# Pins or neighbours: where to measure a wandering step

At high temperature, the edge of an atomic layer on a crystal wanders sideways. Pins or neighbouring steps can limit this motion. We calculated the spread for both cases, using a rough stiffness for silicon steps near 900 °C, to find short line scans that could tell them apart without reaching the next step.

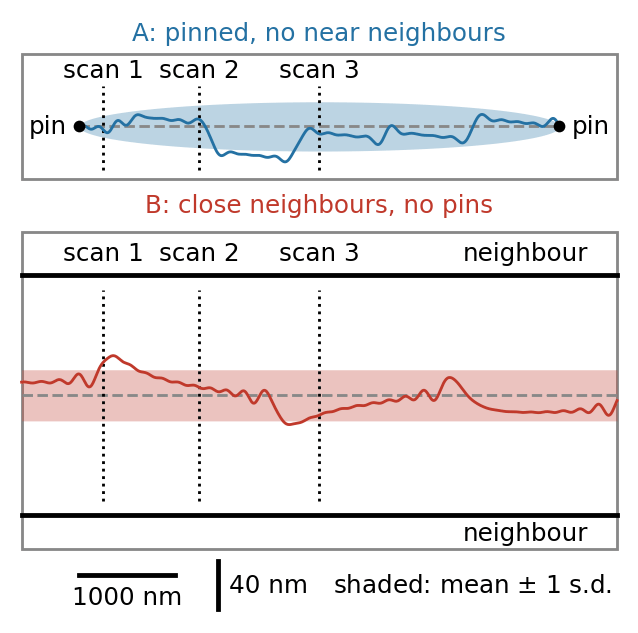

**Figure 1.** Calculated wandering of a step held by two pins (A, blue) or confined by neighbours treated as fixed straight lines (B, red). Each curve is one illustrative shape; shading shows the standard deviation over many shapes. Dotted lines mark proposed scans. Sideways distances are stretched 12.5 times relative to lengths along the step.

## Choosing the scans

At scan 3, both shaded bands are about as tall as the 40 nm bar. We assumed strong repulsion between steps, ten times a rough estimate; weaker repulsion would widen the red band. Unless the repulsion is known, the spread there cannot identify the cause. The change along the step can. Neighbours confine a long step equally everywhere, whereas pins make the spread depend on position:

$$\sigma \propto \sqrt{s(L-s)},$$

where $\sigma$ is the standard deviation, $s$ the distance from one pin and $L$ the distance between pins.

Scan 2 lies a quarter of the way between the pins, yet its blue band already has $\sqrt{0.75}\approx0.87$ of the mid-point height. Fifty independent position readings fix a standard deviation to about 10%, and the ratio of two separately measured ones to about 14%. Scans 2 and 3 would therefore leave the question open. Scan 1 is the better partner for scan 3: compare the blue band's heights at these two lines, and the drop far exceeds that error.

## Proposed test

We propose 50 readings at each of scans 1 and 3, in separate runs, with enough time between readings for the step to rearrange. A ratio near 1 would favour neighbours; the ratio read from the blue band would favour pins. If the pins are invisible, a third site is needed, because two points equally far from the mid-point also give equal spreads.